\section*{Premises and conventions}

Liquid gallium converts hydrogen chloride by
\begin{equation}
\mathrm{Ga(l)+HCl \rightleftharpoons GaCl+\frac{1}{2}H_2},
\label{reaction}
\end{equation}
with the following premises.
\begin{itemize}
\item All pressures are divided by the standard pressure $P^\circ=1$ bar. They are pure numbers.
\item The liquid is pure Ga and is never used up. The gases are ideal, N$_2$ is inert, and GaCl is the sole chloride formed.
\item Temperature $T$ and gas volume $V$ are fixed. Flow at fixed total pressure is treated in the last section.
\item Inlet pressures, taken at $T$, are $p_0$ for HCl and $h_0$ for H$_2$. The equilibrium H$_2$ pressure is $h$.
\item The conversion $x$ is the fraction of chlorine present as GaCl.
\end{itemize}

\section*{Smallest model: one chlorine atom, two states}

A chlorine atom is bound either in HCl or in GaCl. It trades H with the gas and Ga with the liquid. With molecular partition functions $q_i$, the two statistical weights are
\begin{equation}
W_{\mathrm{HCl}}=q_{\mathrm{HCl}}\,e^{\mu_{\mathrm H}/k_BT},\qquad
W_{\mathrm{GaCl}}=q_{\mathrm{GaCl}}\,e^{\mu_{\mathrm{Ga}}/k_BT}.
\end{equation}
Let $g_i$ be the standard chemical potential per particle. For ideal gases
\begin{equation}
q_i=\frac{P^\circ V}{k_BT}\,e^{-g_i/k_BT},\qquad
\mu_{\mathrm H}=\frac{1}{2}\left(g_{\mathrm{H_2}}+k_BT\ln h\right),
\end{equation}
and for the pure liquid $\mu_{\mathrm{Ga}}=g_{\mathrm{Ga}}$. Define
\begin{equation}
\Delta g=g_{\mathrm{GaCl}}+\frac{1}{2}g_{\mathrm{H_2}}-g_{\mathrm{Ga}}-g_{\mathrm{HCl}},\qquad
\delta=\frac{\Delta g}{k_BT},\qquad K=e^{-\delta}.
\end{equation}
The volume factor cancels in the ratio of weights:
\begin{equation}
w=\frac{W_{\mathrm{GaCl}}}{W_{\mathrm{HCl}}}=\frac{K}{\sqrt h}.
\end{equation}
Relative to the HCl state the partition function is $Z=1+w$, so
\begin{equation}
x=-\frac{\partial\ln Z}{\partial\delta}=\frac{w}{1+w}=\frac{K}{K+\sqrt h}.
\label{twostate}
\end{equation}
The gas holds many such atoms, so this probability is the conversion. With $p_{\mathrm{GaCl}}=xp_0$ and $p_{\mathrm{HCl}}=(1-x)p_0$, equation (\ref{twostate}) is the law of mass action, $K=p_{\mathrm{GaCl}}\sqrt h/p_{\mathrm{HCl}}$.

\section*{Hydrogen balance}

Each converted HCl releases half an H$_2$:
\begin{equation}
h=h_0+\frac{xp_0}{2},\qquad
x\sqrt{h_0+\frac{xp_0}{2}}=K(1-x).
\label{balance}
\end{equation}
On $0<x<1$ the left side rises and the right side falls to zero, so there is one root. Two cases follow.
\begin{itemize}
\item \textbf{Excess hydrogen}, $p_0/h_0\to0$. Then $h\to h_0$ and
\begin{equation}
x=\frac{K}{K+\sqrt{h_0}}.
\label{excess}
\end{equation}
\item \textbf{Inert carrier}, $h_0=0$. All H$_2$ comes from the reaction, and
\begin{equation}
x^{3/2}\sqrt{\frac{p_0}{2}}=K(1-x).
\label{inert}
\end{equation}
\end{itemize}
For any mixture $h_0<h<h_0+p_0/2$. Since (\ref{twostate}) falls with $h$,
\begin{equation}
\frac{K}{K+\sqrt{h_0+p_0/2}}<x<\frac{K}{K+\sqrt{h_0}}.
\label{bounds}
\end{equation}

\section*{Closed form}

Put $u=1/x$, $\eta=h_0/K^2$ and $\alpha=\frac{1}{2}p_0/K^2$. Squaring (\ref{balance}) gives
\begin{equation}
u(u-1)^2=\eta u+\alpha .
\label{cubic}
\end{equation}
For $u>1$ this reads $(u-1)^2=\eta+\alpha/u$. The left side rises and the right side falls, so one root exceeds 1, and it is the largest. Substitute
\begin{equation}
u=\frac{2}{3}\left(1+c\sqrt{1+3\eta}\right).
\end{equation}
The cubic becomes
\begin{equation}
4c^3-3c=C,\qquad C=\frac{27\alpha+18\eta-2}{2(1+3\eta)^{3/2}} .
\end{equation}
Because $4\cos^3\phi-3\cos\phi=\cos3\phi$, the largest root for $|C|\le1$ is $c=\cos(\frac{1}{3}\arccos C)$. Hence
\begin{equation}
x=\frac{3}{2}\left[1+\sqrt{1+3\eta}\,\cos\left(\frac{1}{3}\arccos C\right)\right]^{-1}.
\label{closed}
\end{equation}
Checks against the two cases:
\begin{itemize}
\item $\alpha=0$: the largest root of (\ref{cubic}) is $u=1+\sqrt\eta$, which is (\ref{excess}).
\item $\eta=0$: $C=\frac{27}{2}\alpha-1$, and (\ref{closed}) solves (\ref{inert}).
\end{itemize}

\section*{Numbers: Ga source in equal H$_2$ and N$_2$}

Take $T=1100$ K, $p_0=0.1$ and a total inlet pressure of 1. The model source has an assumed $\Delta g=-0.15$ eV per chlorine atom, so $K=4.87$. The remaining inlet pressure is shared equally by H$_2$ and N$_2$, so $h_0=(1-p_0)/2=0.45$. The table compares this mixture with the two unmixed carriers. The bounds are those of (\ref{bounds}), and $x$ is from (\ref{closed}).

Setting $h=h_0$, the step that leads from (\ref{balance}) to (\ref{excess}), is compared in the figure with the closed form (\ref{closed}) as $h_0$ varies, with $T=1100$ K, $p_0=0.1$ and $\Delta g=-0.15$ eV held fixed. The two curves draw together at large $h_0$. At small $h_0$ the closed form levels off at the inert-carrier value $x=0.9570$, while the excess-hydrogen formula continues to rise towards 1.

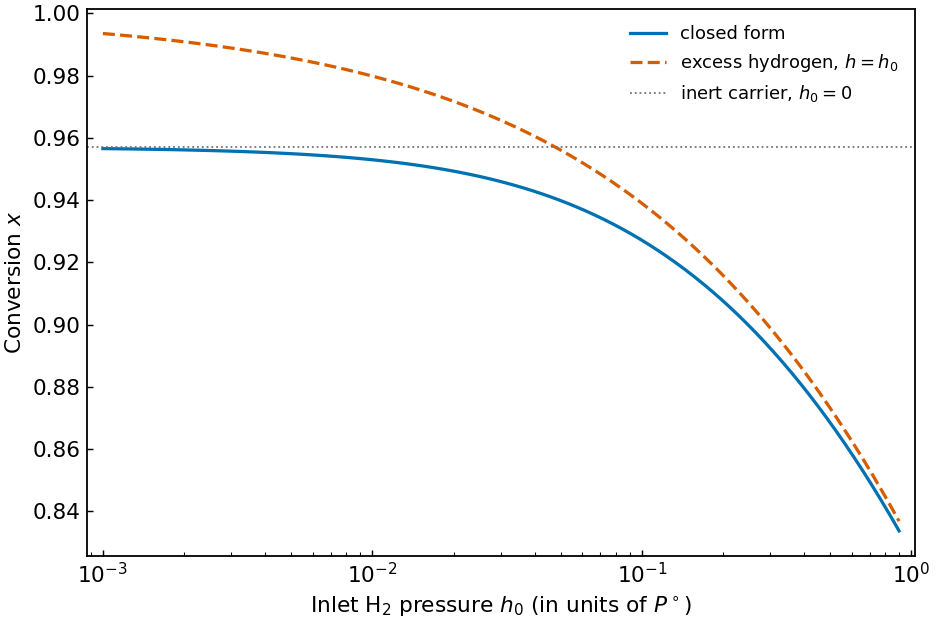

\begin{center}
\begin{tabular}{lcccc}
Carrier & $h_0$ & lower bound & $x$ & upper bound\\ \hline
H$_2$ & 0.90 & 0.8331 & 0.8338 & 0.8369\\
H$_2$ + N$_2$ & 0.45 & 0.8731 & 0.8738 & 0.8789\\
N$_2$ & 0 & 0.9561 & 0.9570 & 1
\end{tabular}
\end{center}

\begin{itemize}
\item The upper bound is the excess-hydrogen formula with the inlet value $h_0$. For the mixture it overstates $x$ by 0.0050, because the reaction raises $h$ from 0.45 to 0.494.
\item Inserting this final $h$ in (\ref{twostate}) returns the tabulated $x$. The two-state formula therefore holds for the mixture too, with $h$ in place of $h_0$.
\item For N$_2$ alone the inlet value $h_0=0$ would give complete conversion. The released H$_2$ leaves a fraction 0.0430 of the HCl unconverted. In the mixture this fraction is 0.126.
\end{itemize}

\section*{Comparison with free-energy minimisation}

At fixed $T$ and $V$ equilibrium minimises the Helmholtz energy $A$. Up to a constant,
\begin{equation}
\frac{A}{P^\circ V}=\sum_i p_i(\ln p_i-1)+xp_0\delta,
\end{equation}
where $i$ runs over GaCl, HCl and H$_2$. Its derivative is
\begin{equation}
\frac{1}{p_0}\frac{d}{dx}\frac{A}{P^\circ V}=\ln\frac{x\sqrt h}{1-x}+\delta .
\end{equation}
The derivative vanishes at (\ref{balance}). A further derivative gives $1/x+1/(1-x)+p_0/(4h)>0$, so the root is the minimum. The two-state model and the general thermodynamic statement give the same $x$.

\section*{Flow at fixed total pressure}

Let the total pressure stay at 1. Per unit of inlet gas the amount grows to $1+xp_0/2$, which dilutes every species:
\begin{equation}
h=\frac{h_0+xp_0/2}{1+xp_0/2},\qquad x\sqrt h=K(1-x).
\label{flow}
\end{equation}
The dilution factor cancels in $p_{\mathrm{GaCl}}/p_{\mathrm{HCl}}$ and survives in $h$. For $0<h_0<1$ this $h$ lies between $h_0$ and the fixed-volume value at the same $x$, so the conversion lies between the fixed-volume result and (\ref{excess}). The mixture gives $x=0.8762$, against 0.8738 at fixed volume. For N$_2$ alone the values are 0.9579 and 0.9570. As $p_0\to0$ the dilution factor tends to 1, and (\ref{flow}) goes over into (\ref{balance}).